ROUSSEL–FRASER ITERATION OF THE INVARIANCE EQUATION

1. Fast and slow variables

Consider a rate model with two variables, a slow one x and a fast one y:

dx/dt = f(x, y),  ε dy/dt = g(x, y),  ε > 0.  (1)

The aim is a curve y = h(x) on which solutions stay, because inserting it in the first equation leaves one equation for x alone. The derivation first treats the general system (1) and then a linear surface reaction, for which every step of the iteration can be written in closed form.

A prime on a function of x means its derivative with respect to x. The subscripts y and p on f, g and Y mean partial derivatives. The premises for the general part are:

(P1) f and g are infinitely differentiable near the curve y = h₀(x), where x runs over a closed bounded interval I.

(P2) The smooth function h₀ solves g(x, h₀(x)) = 0, and g_y(x, h₀(x)) ≠ 0 on I.

(P3) For small ε there is an invariant curve y = h(x, ε). The function h is infinitely differentiable in x and ε down to ε = 0, and h(x, 0) = h₀(x).

The function h₀ is the quasi-steady-state approximation, QSSA: the fast variable is placed where its net rate g vanishes.

2. The invariance equation

A curve is invariant if a solution that starts on it remains on it for as long as x stays in I. Along such a solution y(t) = h(x(t)), so the chain rule gives dy/dt = h′(x) dx/dt. Multiplying by ε and inserting (1) gives

g(x, h) = ε h′(x) f(x, h).  (2)

Conversely, let h satisfy (2). Solve dx/dt = f(x, h(x)) and set y = h(x). Then ε dy/dt = ε h′ f = g, so this pair solves (1). Solutions of (1) with given initial values are unique, because f and g are smooth. Hence every solution starting on the curve stays on it, and (2) is equivalent to invariance.

Equation (2) is a differential equation for h. The Roussel–Fraser iteration takes the derivative from the previous approximation and solves for the function value:

g(x, hₙ₊₁) = ε hₙ′(x) f(x, hₙ₊₁),  n = 0, 1, 2, …  (3)

At each x this is an ordinary equation for the number hₙ₊₁(x). The start is the QSSA function h₀. If the iteration is instead fed with a constant function, whose derivative is zero, its first output is h₀.

3. Why each step gains one order in ε

Replace the derivative in (3) by a free number p and consider

g(x, y) − ε p f(x, y) = 0.  (4)

At ε = 0 the solution is y = h₀(x), and the y-derivative of the left side is g_y ≠ 0. Choose a bound P that exceeds the largest |h′| by at least 1. By the implicit function theorem and the compactness of I, for |p| ≤ P and sufficiently small ε there is exactly one solution near h₀(x). Call it y = Y(x, p, ε). It is smooth in its three arguments.

Equations (2) and (3) now read

h = Y(x, h′, ε),  hₙ₊₁ = Y(x, hₙ′, ε).  (5)

To see how strongly Y depends on p, differentiate (4) with respect to p at fixed x and ε:

(g_y − ε p f_y) Y_p − ε f = 0,

so that

Y_p = ε f / (g_y − ε p f_y), evaluated at y = Y.  (6)

The denominator is nonzero for small ε, since it tends to g_y(x, h₀) as ε → 0. An error in the supplied derivative therefore enters the new function value multiplied by ε.

Subtract the two equations in (5) and write the difference as an integral of Y_p along the straight path from h′ to hₙ′:

hₙ₊₁ − h = ε (hₙ′ − h′) Qₙ(x, ε),
Qₙ = ∫₀¹ [f / (g_y − ε p f_y)] ds, with p = h′ + s(hₙ′ − h′) and y = Y(x, p, ε).  (7)

Qₙ is smooth. The claim is that

hₙ − h = εⁿ⁺¹ qₙ(x, ε), with qₙ smooth.  (8)

For n = 0, the smooth function h₀ − h vanishes at ε = 0, so it contains a factor ε. This is (8) for n = 0.

Suppose (8) holds for some n. Differentiation with respect to x gives hₙ′ − h′ = εⁿ⁺¹ qₙ′. For small ε the whole path in (7) then lies within |p| ≤ P. Insertion in (7) gives

hₙ₊₁ − h = εⁿ⁺² qₙ′ Qₙ.

This is (8) for n + 1, with qₙ₊₁ = qₙ′ Qₙ. By induction, (8) holds for every fixed n when ε is small enough for that n. The QSSA has an error of order ε, and each iteration raises the guaranteed order by one.

The remaining violation of (2) can be computed without knowing h. For n ≥ 1, equation (3) with n replaced by n − 1 gives g(x, hₙ) = ε hₙ₋₁′ f(x, hₙ), and therefore

g(x, hₙ) − ε hₙ′ f(x, hₙ) = ε (hₙ₋₁′ − hₙ′) f(x, hₙ).  (9)

By (8) the bracket is of order εⁿ, so the violation is of order εⁿ⁺¹.

4. A linear surface reaction

Take a model of film growth in which a precursor fragment on an oxide surface has three states. In state A it is strongly held, in state B it is mobile, and in state C it is built into the film:

A ⇌ B → C.

The rate constants are k₁ for A → B, k₋₁ for B → A and k₂ for B → C. All three are positive. The premises are first-order steps, constant temperature, no supply from the gas, no desorption and irreversible incorporation. With a and b the areal densities of A and B, and with K = k₋₁ + k₂ the total loss constant of B,

da/dt = −k₁ a + k₋₁ b,  db/dt = k₁ a − K b.  (10)

To connect (10) with (1), define two pure numbers, ε = k₁/K and φ = k₂/K, where 0 < φ < 1. Set x = a and y = b/ε. Since Kε = k₁ and k₋₁ε = k₁(1 − φ),

dx/dt = k₁[−x + (1 − φ) y],  ε dy/dt = k₁(x − y).  (11)

This has the form (1). The limit ε → 0 is taken at fixed k₁ and φ, which means that both exits from B become fast in a fixed proportion.

A straight line b = m a corresponds to y = M x with m = εM. In the original variables the factor ε is absorbed by the slope, and the invariance equation for b = m a is

k₁ − K m = m(−k₁ + k₋₁ m),  (12)

after division by a. Rearranged,

k₋₁ m² + (K − k₁) m − k₁ = 0.  (13)

5. The invariant lines are eigenvectors

Put λ = −k₁ + k₋₁ m. Then (12) states that the column (1, m) is an eigenvector of the rate matrix in (10) with eigenvalue λ. The trace of this matrix is −(k₁ + K), and its determinant is k₁K − k₁k₋₁ = k₁k₂. Hence

λ² + (k₁ + K) λ + k₁k₂ = 0.  (14)

The discriminant is (k₁ + K)² − 4k₁k₂ = (k₁ − k₂)² + k₋₁² + 2k₋₁(k₁ + k₂), which is positive. The two eigenvalues are real and distinct. Their sum is negative and their product positive, so both are negative. Call them λ_s (slow) and λ_f (fast), with |λ_s| < |λ_f|:

λ_s = [−(k₁ + K) + √((k₁ + K)² − 4k₁k₂)]/2,
λ_f = [−(k₁ + K) − √((k₁ + K)² − 4k₁k₂)]/2.  (15)

The slopes are m_s = (λ_s + k₁)/k₋₁ and m_f = (λ_f + k₁)/k₋₁. By (13) their product is −k₁/k₋₁, which is negative. Since λ_s > λ_f, it follows that m_s > 0 > m_f.

Two relations follow from λ_s + λ_f = −(k₁ + K):

K + k₋₁ m_s = K + k₁ + λ_s = −λ_f,
K + k₋₁ m_f = K + k₁ + λ_f = −λ_s.  (16)

The slow line attracts the other solutions. Let u = b − m_s a be the departure from it. From (10),

du/dt = k₁(1 + m_s) a − (K + k₋₁ m_s) b.

Equation (13) can be written as k₁(1 + m_s) = m_s(K + k₋₁ m_s). With (16) this gives du/dt = λ_f u. The departure decays at the fast rate, while motion along the line has the slow rate.

Both lines satisfy the invariance equation. The next section shows which one the iteration selects.

6. The iteration as a Möbius map

For lines, (3) uses the old slope mₙ where the derivative stands and the new slope mₙ₊₁ elsewhere:

k₁ − K mₙ₊₁ = mₙ(−k₁ + k₋₁ mₙ₊₁).

Collecting the terms with mₙ₊₁ gives

mₙ₊₁ = Φ(mₙ),  Φ(m) = k₁(1 + m)/(K + k₋₁ m).  (17)

This is a Möbius map, a ratio of two linear functions. Its fixed points are the roots of (13), namely m_s and m_f. The QSSA slope is m₀ = k₁/K = Φ(0). For m ≥ 0 the denominator is positive and so is Φ(m), so the iteration from m₀ never meets a pole.

For any two slopes m and q, putting the difference over a common denominator gives the numerator

k₁[(1 + m)(K + k₋₁ q) − (1 + q)(K + k₋₁ m)] = k₁(K − k₋₁)(m − q) = k₁k₂(m − q).

Therefore

Φ(m) − Φ(q) = k₁k₂ (m − q)/[(K + k₋₁ m)(K + k₋₁ q)].  (18)

Let q tend to m at a fixed point. With k₁k₂ = λ_sλ_f and (16), the derivatives are

Φ′(m_s) = λ_sλ_f/λ_f² = λ_s/λ_f,  Φ′(m_f) = λ_sλ_f/λ_s² = λ_f/λ_s.  (19)

Define r = λ_s/λ_f. Then 0 < r < 1, so the slow slope attracts the iteration and the fast slope repels it.

The complete sequence follows from the quantity

wₙ = (mₙ − m_s)/(mₙ − m_f).

Use (18) once with q = m_s and once with q = m_f, and divide. The factors k₁k₂ and K + k₋₁ mₙ cancel, leaving

wₙ₊₁ = wₙ (K + k₋₁ m_f)/(K + k₋₁ m_s) = r wₙ.  (20)

The slope 0 has w = m_s/m_f, and m₀ is one step further. Hence wₙ = rⁿ⁺¹ m_s/m_f. Solving the definition of wₙ for the slope gives mₙ = (m_s − wₙ m_f)/(1 − wₙ). With the positive number σ = −m_s/m_f this becomes

mₙ = m_s (1 − rⁿ⁺¹)/(1 + σ rⁿ⁺¹).  (21)

Since r < 1, mₙ tends to m_s. The numerator grows with n and the denominator falls, so the slopes rise towards m_s from below.

7. Convergence ratio and order in ε

Subtracting (21) from m_s gives the slope error

δₙ = m_s − mₙ = m_s (1 + σ) rⁿ⁺¹/(1 + σ rⁿ⁺¹).  (22)

The ratio of successive errors is

δₙ₊₁/δₙ = r (1 + σ rⁿ⁺¹)/(1 + σ rⁿ⁺²),  (23)

which tends to r = λ_s/λ_f as n grows.

To compare this with (8), use the scaled slopes Mₙ = mₙ/ε and M_s = m_s/ε. Dividing (13) by k₁ and inserting m = εM gives

ε(1 − φ) M_s² + (1 − ε) M_s − 1 = 0.

Its positive root is

M_s = 2/[1 − ε + √((1 − ε)² + 4ε(1 − φ))],  (24)

which is smooth near ε = 0 and tends to 1. Thus premise (P3) holds with h = M_s x. From k₁k₂ = λ_sλ_f and (16),

r = k₁k₂/(K + k₋₁ m_s)² = εφ/[1 + ε(1 − φ)M_s]²,

so r/ε tends to φ. From m_s m_f = −k₁/k₋₁,

σ = k₋₁ m_s²/k₁ = ε(1 − φ)M_s²,

which tends to zero. Dividing (22) by ε and then by εⁿ⁺¹ yields

(M_s − Mₙ)/εⁿ⁺¹ → φⁿ⁺¹ as ε → 0.  (25)

The limit is nonzero. For this reaction the error is therefore of order εⁿ⁺¹ and of no higher order, and each step gains one order.

8. The reduced rate equation

Insert b = mₙ a in the first equation of (10):

da/dt = −κₙ a,  κₙ = k₁ − k₋₁ mₙ.  (26)

On the slow line the decay constant is k₁ − k₋₁ m_s = −λ_s = |λ_s|. The error of the reduced model is

κₙ − |λ_s| = k₋₁ δₙ > 0.  (27)

Every iterate overestimates the slow decay constant, and its error shrinks by the same factor (23) as the slope error. For n = 0, equation (26) gives the QSSA result κ₀ = k₁k₂/K.

9. Numerical illustration

Assume k₁ = 1 s⁻¹, k₋₁ = 10 s⁻¹ and k₂ = 5 s⁻¹ for the model surface. Then K = 15.0 s⁻¹, ε = 0.0667 and φ = 0.333. Equation (15) gives

λ_s = −0.31885 s⁻¹,  λ_f = −15.681 s⁻¹,  r = 0.020334.

The invariant slopes are m_s = 0.06811457 and m_f = −1.4681. A departure from the slow line falls by a factor e in 1/|λ_f| = 0.0638 s.

Starting from the QSSA slope k₁/K, two applications of (17) give:

n | mₙ | δₙ = m_s − mₙ | κₙ in s⁻¹ | excess of κₙ over |λ_s| in percent
0 | 0.06666667 | 0.00145 | 0.3333333 | 4.54
1 | 0.06808511 | 2.95 × 10⁻⁵ | 0.3191489 | 0.0924
2 | 0.06811398 | 5.99 × 10⁻⁷ | 0.3188602 | 0.00188

The successive error ratios are δ₁/δ₀ = 0.020352 and δ₂/δ₁ = 0.020334, which approach r = 0.020334 as (23) requires.

The QSSA and the first two iterates are compared by their scaled slope errors M_s − Mₙ, plotted against ε at fixed φ = 0.333, with the model surface marked at ε = 0.0667. Towards small ε the curves approach straight lines of slope 1, 2 and 3 on the logarithmic axes, the orders εⁿ⁺¹ given by (25), so each iteration gains more the smaller ε is.

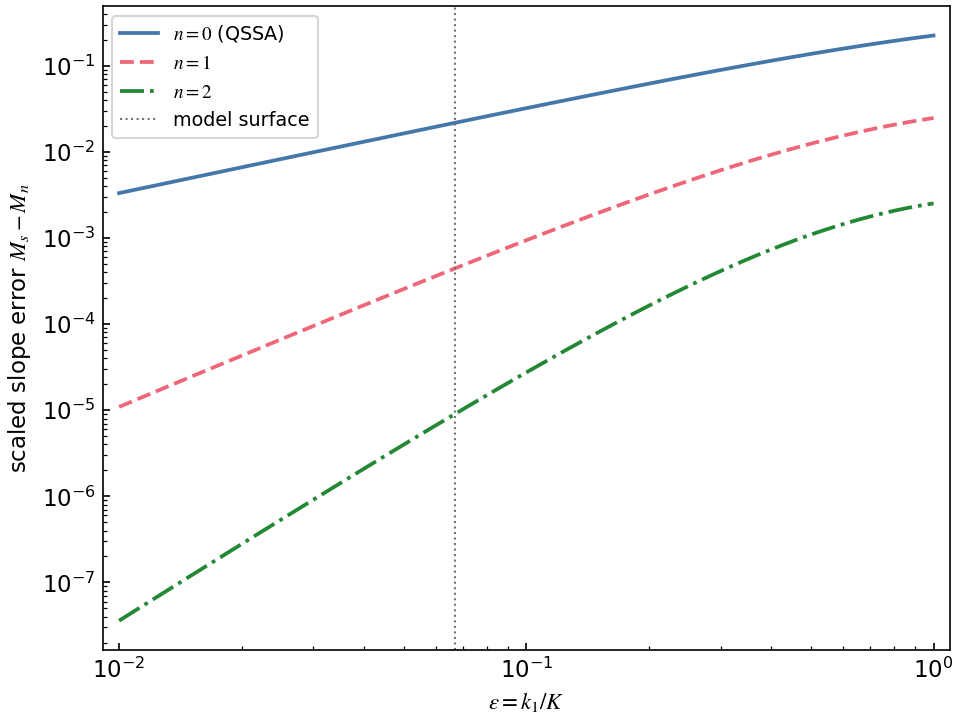

